Loss tangent of a wet glass-resin laminate from energy participation

What I want to prove. A composite is made of phases k = 1…n with real relative permittivities ε_k > 0 and loss tangents t_k = tan δ_k ≥ 0. Its effective permittivity without loss is a function F(ε_1,…,ε_n). To first order in the losses

  tan δ_eff = Σ p_k tan δ_k,  p_k = ∂ ln F/∂ ln ε_k,  Σ p_k = 1,

and p_k is the fraction of the electric energy that sits in phase k when the losses are switched off. In my laminate the phases are glass, epoxy resin and a little absorbed water.

SETUP AND CONVENTIONS

Fields vary as exp(+iωt), so a lossy phase has the complex relative permittivity κ_k = ε_k(1 − i t_k). Any conduction in a phase is counted in t_k at the frequency ω.

The specimen fills the space between two parallel plates of area A and separation L, with volume V = AL. I work quasi-statically: E = −∇φ, with no free charge inside, so ∇·(κ∇φ) = 0. The potential is φ = E₀L on the plate z = 0 and φ = 0 on the plate z = L, with E₀ real. No flux leaves through the side walls. At phase boundaries φ and the normal component of κ∇φ are continuous.

The charge on the plate z = 0 is Q = ε₀∫κE_z dA. I define κ_eff by Q = ε₀ κ_eff E₀ A, and tan δ_eff = −Im κ_eff/Re κ_eff. With all losses zero, κ_eff is the real number F(ε_1,…,ε_n), written F for short.

One integration by parts serves throughout. Let ψ be any function, real or complex, that takes the same plate potentials as φ. Multiply ∇·(κ∇φ) = 0 by ψ and apply the divergence theorem. The side walls give nothing, the plate z = L gives nothing because ψ = 0 there, and the plate z = 0 gives E₀L∫κE_z dA. Hence

  ∫κ∇φ·∇ψ dV = κ_eff E₀² V.  (1)

If instead a function η vanishes on both plates, the same step gives

  ∫κ∇φ·∇η dV = 0.  (2)

I write φ₀ for the potential without loss, ∫_k for an integral over phase k, and

  J_k = ∫_k |∇φ₀|² dV/(E₀² V).

The energy in phase k is ½ε₀ε_k∫_k|∇φ₀|² dV. By (1) with ψ = φ₀ the total is ½ε₀F E₀²V. The energy fraction of phase k is therefore ε_k J_k/F.

ROUTE A: THE EFFECTIVE PERMITTIVITY AS A FUNCTION

Here I treat F as a function of n variables, find its slopes from a minimum principle, and then move its arguments into the complex plane.

A1. F is analytic. Split φ into the linear potential E₀(L − z) and a part η that vanishes on the plates. Equation (2) then becomes a linear problem for η whose operator is a sum of terms, each proportional to one κ_k. When all Re κ_k > 0,

  Re Σ κ_k∫_k|∇η|² dV ≥ (min Re κ_k)∫|∇η|² dV,

so the operator is invertible with a bounded inverse by the Lax–Milgram theorem. The operator is linear in the κ_k, and its inverse can be expanded in a Neumann series about any such point. Thus η, and with it κ_eff, is analytic in the κ_k. This gives κ_eff = F(κ_1,…,κ_n), with the same function F as in the lossless case. At real arguments F and all its derivatives are real.

A2. Minimum principle. Take real ε_k and a real trial potential φ₀ + η with η = 0 on the plates. By (2) the cross term vanishes, and

  ∫ε|∇φ₀ + ∇η|² dV = F E₀²V + ∫ε|∇η|² dV ≥ F E₀²V.

So F E₀²V is the minimum of ∫ε|∇φ|² dV over all potentials with the given plate values.

A3. The slope. Change ε_k to ε_k + s, with s small and of either sign, and keep the old potential φ₀ as a trial function in the new specimen. The minimum principle gives

  F(…, ε_k + s, …) ≤ F + s J_k.

The difference of the two sides, g(s) = F(…, ε_k + s, …) − F − sJ_k, is never positive and is zero at s = 0. It has a maximum there. Since F is differentiable by A1, g′(0) = 0, which means

  ∂F/∂ε_k = J_k,  p_k = (ε_k/F) ∂F/∂ε_k = ε_k J_k/F.

The logarithmic slope is the energy fraction. I didn't have to work out how the field rearranges when ε_k changes, because the first-order change of the field drops out at a minimum.

A4. The sum rule. Multiply every ε_k by the same λ > 0. The equation ∇·(λε∇φ) = 0 has the same solution φ₀, and the plate charge grows by λ. So F(λε_1,…,λε_n) = λF(ε_1,…,ε_n). Differentiate with respect to λ and set λ = 1:

  Σ ε_k ∂F/∂ε_k = F,  hence Σ p_k = 1.

Every phase has to be scaled, including a lossless one and including any empty pore.

A5. Switching on the loss. Let all loss tangents carry a common factor s, so κ_k = ε_k(1 − i s t_k). Define the real numbers D_m as the m-th derivative, at h = 0, of F(ε_1(1 + h t_1),…,ε_n(1 + h t_n))/F. Taylor's theorem with h = −is gives

  κ_eff/F = 1 − i s D₁ − s²D₂/2 + i s³D₃/6 + …

The chain rule gives D₁ = Σ t_k ε_k(∂F/∂ε_k)/F = Σ p_k t_k. Taking minus the imaginary part over the real part,

  tan δ_eff = s Σ p_k t_k + s³(D₁D₂/2 − D₃/6) + …

The second-order term is missing because even powers of −is are real. With the factor s absorbed in the t_k, the leading term is the stated result, and the first correction is of third order in the loss tangents. This ends route A.

ROUTE B: POWER BALANCE AND RECIPROCITY

Now I start from the lossy specimen itself, without a minimum principle and without a Taylor series of F.

B1. Power balance at finite loss. The mean power fed in at the plates is

  ½ Re(E₀L · iωQ) = ½ωε₀E₀²V(−Im κ_eff).

The mean heat produced in phase k is ½ωε₀ε_k t_k∫_k|∇φ|² dV, where φ is the complex potential of the lossy specimen. The complex conjugate φ* has the same real plate values as φ, so I may put ψ = φ* in (1):

  Σ ε_k(1 − i t_k)∫_k|∇φ|² dV = κ_eff E₀²V.

The imaginary part says that the power fed in equals the heat. The real part gives Re κ_eff. With W_k = ε_k∫_k|∇φ|² dV and W = ΣW_k, division of the two parts yields

  tan δ_eff = Σ P_k t_k,  P_k = W_k/W,  Σ P_k = 1.  (3)

No loss has been taken as small so far. The weights P_k belong to the field of the lossy specimen, and they sum to one because they are shares of a total.

B2. Replacing the lossy field by the lossless one. Let φ = φ₀ + η, where η vanishes on the plates. Define ‖u‖² = ∫ε|∇u|² dV and let t_m be the largest t_k. Equation (2), written once with loss and once without, gives after subtraction, for every ψ that vanishes on the plates,

  ∫ε∇η·∇ψ dV = i∫εt∇φ·∇ψ dV.  (4)

Insert φ = φ₀ + η on the right and choose ψ = η*. The term i∫εt|∇η|² dV is imaginary, so the real part and the Cauchy–Schwarz inequality leave

  ‖η‖² ≤ t_m‖φ₀‖‖η‖,  so ‖η‖ ≤ t_m‖φ₀‖.

The field changes by first order at most. The energy shares change less. Let η₁ be the real function, zero on the plates, that solves ∫ε∇η₁·∇ψ dV = ∫εt∇φ₀·∇ψ dV, and set ζ = η − iη₁. From (4), ∫ε∇ζ·∇ψ dV = i∫εt∇η·∇ψ dV, and with ψ = ζ*

  ‖ζ‖ ≤ t_m‖η‖ ≤ t_m²‖φ₀‖.

Because φ₀ and η₁ are real, the cross term of ∇φ₀ with i∇η₁ drops out of the squared modulus:

  |∇φ|² = |∇φ₀|² + 2 Re(∇φ₀·∇ζ) + |∇η|².

Let W_k⁰ and W⁰ = ‖φ₀‖² be the lossless values. Then |W_k − W_k⁰| ≤ 2t_m²W⁰ + t_m²W⁰ = 3t_m²W⁰. Equation (2) for the lossless specimen makes φ₀ and η orthogonal, so W = W⁰ + ‖η‖², which gives W ≥ W⁰ and (W − W⁰)/W ≤ t_m². With P_k⁰ = W_k⁰/W⁰,

  |P_k − P_k⁰| ≤ |W_k − W_k⁰|/W + P_k⁰(W − W⁰)/W ≤ 4t_m².

Insert this in (3):

  |tan δ_eff − Σ P_k⁰ t_k| ≤ 4n t_m³.  (5)

To first order in the losses the weights are the lossless energy fractions P_k⁰ = ε_kJ_k/F.

B3. The weights as logarithmic slopes. Compare two lossless specimens of the same geometry. The first has ε_k in phase k and potential φ₀. The second has ε_k + s there and potential φ₁, with the same plate values. Write F₁ for its effective permittivity. Use (1) for each specimen with the potential of the other as ψ:

  ∫ε∇φ₀·∇φ₁ dV = F E₀²V,
  ∫ε∇φ₁·∇φ₀ dV + s∫_k∇φ₁·∇φ₀ dV = F₁ E₀²V.

Subtraction gives a reciprocity relation valid for finite s,

  F₁ − F = s∫_k∇φ₁·∇φ₀ dV/(E₀²V).  (6)

I need φ₁ → φ₀ in phase k as s → 0. With χ = φ₁ − φ₀, equation (2) for both specimens gives

  ∫ε|∇χ|² dV + s∫_k|∇χ|² dV = −s∫_k∇φ₀·∇χ dV.

For |s| < ε_k the left side is at least (ε_k + s)∫_k|∇χ|² dV. By Cauchy–Schwarz the root of ∫_k|∇χ|² dV is at most |s|/(ε_k + s) times the root of ∫_k|∇φ₀|² dV, and it goes to zero with s. Dividing (6) by s and letting s → 0 gives ∂F/∂ε_k = J_k. Therefore P_k⁰ = ε_kJ_k/F = ∂ ln F/∂ ln ε_k = p_k, and (5) becomes the stated result. The sum rule is inherited from the division of a total energy into parts. This ends route B.

WHAT EACH ROUTE ASSUMES

Shared premises. Both routes use a curl-free field, a linear and local response, isotropic and homogeneous phases with ε_k > 0 and t_k ≥ 0, ideal plates and no flux through the side walls. Both use the definition of κ_eff by the plate charge, and (1) and (2), which follow from these premises. Neither assumes a shape for the phases or a small water content.

Route A in addition. It needs F to be analytic near the real point (ε_1,…,ε_n), which A1 takes from the Lax–Milgram theorem. The minimum principle needs real positive permittivities, so it is applied before the losses are switched on. The sum rule needs all phases to be scaled together. Steps A4 and A5 use just three properties of F: it is analytic, real for real arguments, and homogeneous of degree one. A mixing formula with these properties gives weights that sum to one even when I don't know its field.

Route B in addition. It needs the field in each phase, because its weights are integrals of |∇φ|². It needs neither a minimum nor the analyticity of F. Small loss enters at B2 alone, and there it comes with the bound (5). Equation (3) stands at any finite loss tangents, provided its weights are taken from the lossy field.

CHECK ON A MODEL WET LAMINATE

I want a geometry in which the potential can be written down. The field is normal to a glass layer of volume fraction v, in series with a layer of wet resin. Within the wet resin, water forms the cores of resin-coated spheres. Every sphere, whatever its size, has the same core volume fraction f, and the spheres fill the layer.

Take one sphere with core radius a and outer radius b, so f = a³/b³, in a uniform field E₁. The potential is −K E₁r cos θ in the core and −(α + βa³/r³)E₁r cos θ in the shell. I ask that the field outside stay uniform, in a medium of permittivity ε_wr. Continuity of potential and flux at both radii gives

  K = α + β,  ε_w K = ε_r(α − 2β),
  α + fβ = 1,  ε_wr = ε_r(α − 2fβ).

With D = (1 − f)ε_w + (2 + f)ε_r the solution is

  β = (ε_r − ε_w)/D,  K = 3ε_r/D,  ε_wr = ε_r(1 − 3fβ).

The outside field is undisturbed, so I can insert sphere after sphere until the layer is full. The water's share of the energy within the wet resin is

  q = fε_wK²/ε_wr.

Differentiating ε_wr gives ∂ε_wr/∂ε_w = fK², so q is also the logarithmic slope, as it must be. The shell integral supplies the resin's energy independently: its share is ε_r(1 − f)(α² + 2fβ²)/ε_wr, and the two shares add to one.

For the laminate in series, 1/F = v/ε_g + (1 − v)/ε_wr, and the chain rule gives

  p_g = vF/ε_g,
  p_w = (1 − v)(F/ε_wr) q,
  p_r = (1 − v)(F/ε_wr)(1 − q).

All parameters are assumed, so the results belong to the model and not to a particular material:
  permittivities ε_r = 3.5, ε_g = 6, ε_w = 60;
  loss tangents t_r = 0.02, t_g = 0.002, t_w = 0.2;
  volume fractions v = 0.4 and f = 0.01.

Results for the laminate:
  F = 4.28
  p_g = 0.285, p_r = 0.712, p_w = 0.00299
  Σ p_k t_k = 0.015405
  tan δ_eff from the complex permittivities = 0.015386
  Σ p_k t_k for the dry laminate (f = 0) = 0.014960

To see the order of the error, I multiply all three loss tangents by 1/10 and then by 1/20. The difference between the complex calculation and Σ p_k t_k falls by a factor of 8.00 between the two cases. Halving the loss tangents should divide a third-order error by 8, in agreement with A5 and with the bound (5).

WHERE THE WATER SITS

The water enters through p_w, so its volume fraction alone doesn't fix the loss. I take the wet resin by itself between the plates, with the same f, and compare the spheres with two sheet geometries.

For flat water sheets along the field, the field is uniform and F = (1 − f)ε_r + fε_w, so p_w = fε_w/F. For sheets across the field, the flux is uniform and 1/F = (1 − f)/ε_r + f/ε_w, so p_w = fF/ε_w.

Water shape | p_w | Σ p_k t_k | tan δ_eff, complex
Sheets along the field | 0.148 | 0.046568 | 0.046568
Spheres | 0.00418 | 0.020752 | 0.020728
Sheets across the field | 5.89 × 10⁻⁴ | 0.020106 | 0.020102

The first row has equal entries in the last two columns because with sheets along the field the field is E₀ everywhere, whatever the losses. Then P_k = p_k in (3) at any loss.

For f → 0 and contrast c = ε_w/ε_r, the ratio p_w/f tends to

  c for sheets along the field,
  9c/(c + 2)² for spheres,
  1/c for sheets across the field.

For c > 1 these stand in falling order, since (c + 2)² > 9 and 3c > c + 2. The spherical value is below one when (c + 2)² > 9c, that is (c − 1)(c − 4) > 0. So dilute spherical water with c > 4 holds a smaller share of the energy than of the volume. The model has c = 17.1, and its spheres hold an energy share of 0.00418 at a volume share of 0.01. The same water laid out in sheets along the field holds 35.3 times as much of the energy as it does in spheres, and its term p_w t_w in the loss tangent grows by the same factor.

The three water shapes start together at c = 1 and spread apart as the contrast grows, with the spheres rising slightly above one before they fall below it at c = 4. Plotted is the ratio p_w/f against c for the wet resin alone, in the limit f → 0. The vertical line marks the model's contrast, c = 17.1.

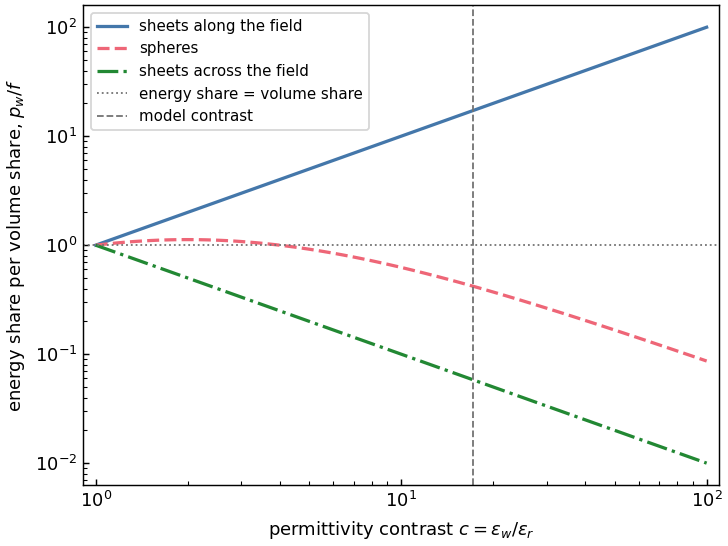

